Specific electrical energy of rod deposition

Student: A thick silicon rod glows over a larger surface than a thin one, so it needs more power. Surely each kilogram deposited on a thick rod costs more electricity.

Lecturer: The power does rise. Whether the cost per kilogram rises depends on how fast the mass arrives, so let us write both rates. These are the premises.

1. The rod is a straight cylinder of radius r and fixed length L. Silicon deposits on its side surface A = 2πrL. Heat loss and deposition at the ends are neglected.
2. The rod is held at a uniform, constant temperature T, at constant pressure.
3. The radius grows at the rate G = dr/dt, and the deposit has density d.
4. The net heat loss per unit side area is q. It counts everything that leaves the surface as heat, including heat that warms the gas.
5. The electrical power P is the power dissipated in the rod. Losses in the supply and leads are not counted.

Student: Then start with the mass.

Lecturer: The rod has mass m = dπr²L. Differentiating at fixed L and d gives

dm/dt = d · 2πrL · dr/dt = d A G.   (1)

Now the energy. Let Δh be the enthalpy absorbed per unit mass of silicon deposited, with reactants, solid and product gases all at T. It is negative if the reaction releases heat. The silicon already in the rod stays at T, so it stores no further heat. The power therefore covers the surface loss and the reaction:

P = qA + Δh · dm/dt = qA + Δh · d A G.   (2)

Student: You forgot that the new silicon must be heated from the gas inlet temperature to T.

Lecturer: That heat is already there. The arriving gas is warmed to T by heat leaving the surface, and premise 4 counts this in q. A separate term would count it twice.

Divide (2) by (1). The result is the electrical energy per unit mass deposited:

e = P/(dm/dt) = q/(dG) + Δh.   (3)

When |Δh| is much smaller than q/(dG), the reaction heat may be neglected, and

e = q/(dG).   (4)

The area A has cancelled, and r and L have gone with it. A thicker rod draws more power in proportion to its area, and it gains mass faster in the same proportion.

Student: That is a ratio at one instant. I pay for the whole run, from a thin starting rod to a thick finished one.

Lecturer: Then add up the run. Let the radius go from r₀ to r₁ with q and G fixed. Since dt = dr/G, the total energy without reaction heat is

E = ∫ q · 2πrL dt = (2πqL/G) ∫ r dr = πqL(r₁² − r₀²)/G,   (5)

where the integral over r runs from r₀ to r₁. The mass gained is

M = πdL(r₁² − r₀²).   (6)

The quotient E/M is q/(dG) again. The starting rod's own mass is not in M, because it was not deposited in this run.

Student: "With q and G fixed" carries a lot of weight. Put the rod in a polished, reflecting bell jar. Some of the reflected light could miss a thin rod and hit a thick one. Then q would change with radius.

Lecturer: That needs a model of the jar. Take its wall as a circular cylinder of radius B, coaxial with a single rod, and let it reflect like a mirror. Look along the axis, so that each ray is projected onto the cross-section. Suppose a ray meets the wall at angle θ to the local radius. The straight line containing it passes the axis at distance

b = B sin θ.   (7)

Mirror reflection keeps θ, so the reflected line has the same b. The motion along the axis does not alter this, because the wall's normal is purely radial.

A ray that left the rod passed through a point at distance r from the axis, so its line has b ≤ r. After reflection it heads inwards along a line with the same b ≤ r, and it strikes the rod. With end losses neglected, every reflected ray that began at the rod returns to it, whether the rod is thin or thick.

Student: It returns, but the rod may reflect it again.

Lecturer: We follow that too. Let the rod be opaque and grey, with emissivity ε, so that it absorbs a fraction ε and reflects 1 − ε at all wavelengths and angles. Let the wall absorb a fraction w and reflect 1 − w, also at all wavelengths and angles. In this model the wall's own emission and the heat given to the gas are set to zero.

The rod emits εσT⁴ per unit area, where σ is the Stefan–Boltzmann constant. On the first encounter the wall absorbs the fraction w. A further encounter requires reflection at the wall and then at the rod, which multiplies the remaining power by (1 − w)(1 − ε). The fraction finally absorbed by the wall is a geometric series:

f = w[1 + (1 − w)(1 − ε) + (1 − w)²(1 − ε)² + …]
  = w/[1 − (1 − w)(1 − ε)]
  = w/(w + ε − wε).   (8)

What the wall does not absorb, the rod takes back. The net loss is therefore

q = f εσT⁴.   (9)

No radius appears in (8) or (9). At fixed T, ε and w, this jar meets the condition of fixed q.

Student: So to halve the loss, I polish the wall until it absorbs half of what hits it.

Lecturer: Try w = 1/2 in (8). You get f = 1/(1 + ε), which is greater than 1/2 for any ε below 1. Light reflected by the rod gets another chance to be absorbed by the wall.

For a fully absorbing jar, w = 1 and f = 1, so the loss is q₀ = εσT⁴. Halving it at the same T requires f = 1/2:

2w = w + ε − wε, hence w = ε/(1 + ε).   (10)

With this wall q = q₀/2, and (4) gives

e = q₀/(2dG).   (11)

At the same G, the specific energy is half that in the absorbing jar.

Student: I could install the polished jar and leave the power where it was. Where is my saving then?

Lecturer: You would have changed the temperature. At a given rod area and with reaction heat neglected, unchanged power means unchanged q. If the new steady temperature is T′, then

(1/2)εσT′⁴ = εσT⁴, so T′ = 2^(1/4) T.   (12)

The rod runs hotter, and G at T′ is not supplied by our premises. To use (11), reduce the power by half at each radius, which keeps the rod at T, and hold the gas conditions so that G stays the same.

Student: Give me one run with numbers, and let me check it by total energy over total mass.

Lecturer: Take a model rod at T = 1350 K, growing at G = 300 nm/s. Its emissivity is assumed to be ε = 0.7, and its density is assumed to be d = 2300 kg/m³. The jar is the polished one that halves the net loss, so by (10) its wall absorbs the fraction w = 0.412.

The fraction f of the rod's emission that the wall finally absorbs is plotted against w, the fraction it absorbs at each encounter, for the model rod with ε = 0.7 and for a black rod with ε = 1. The black rod gives the straight line f = w, so only there does a wall with w = 1/2 halve the loss. The model rod's curve lies above that line between its ends and reaches f = 1/2 already at w = 0.412.

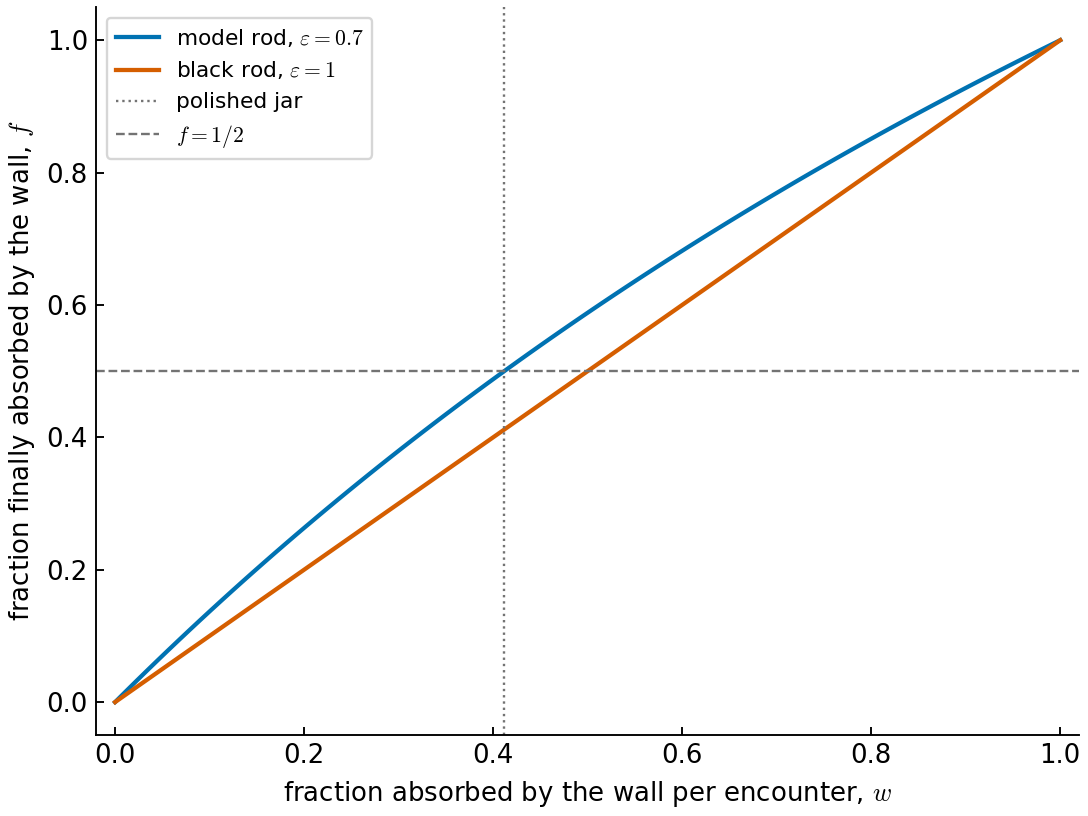

The absorbing jar would give q₀ = 1.32 × 10⁵ W/m². The polished jar gives q = 6.59 × 10⁴ W/m². From (4),

e = q/(dG) = 9.55 × 10⁷ J/kg = 26.5 kWh/kg.

Student: And the run?

Lecturer: Let the rod be 2 m long and grow from a radius of 5 mm to 60 mm. By (6) it gains M = 51.7 kg, and by (5) it uses E = 4.94 × 10⁹ J. Their quotient is 9.55 × 10⁷ J/kg, the same specific energy. In the absorbing jar, at the same T and G, this model rod would need 53.1 kWh/kg.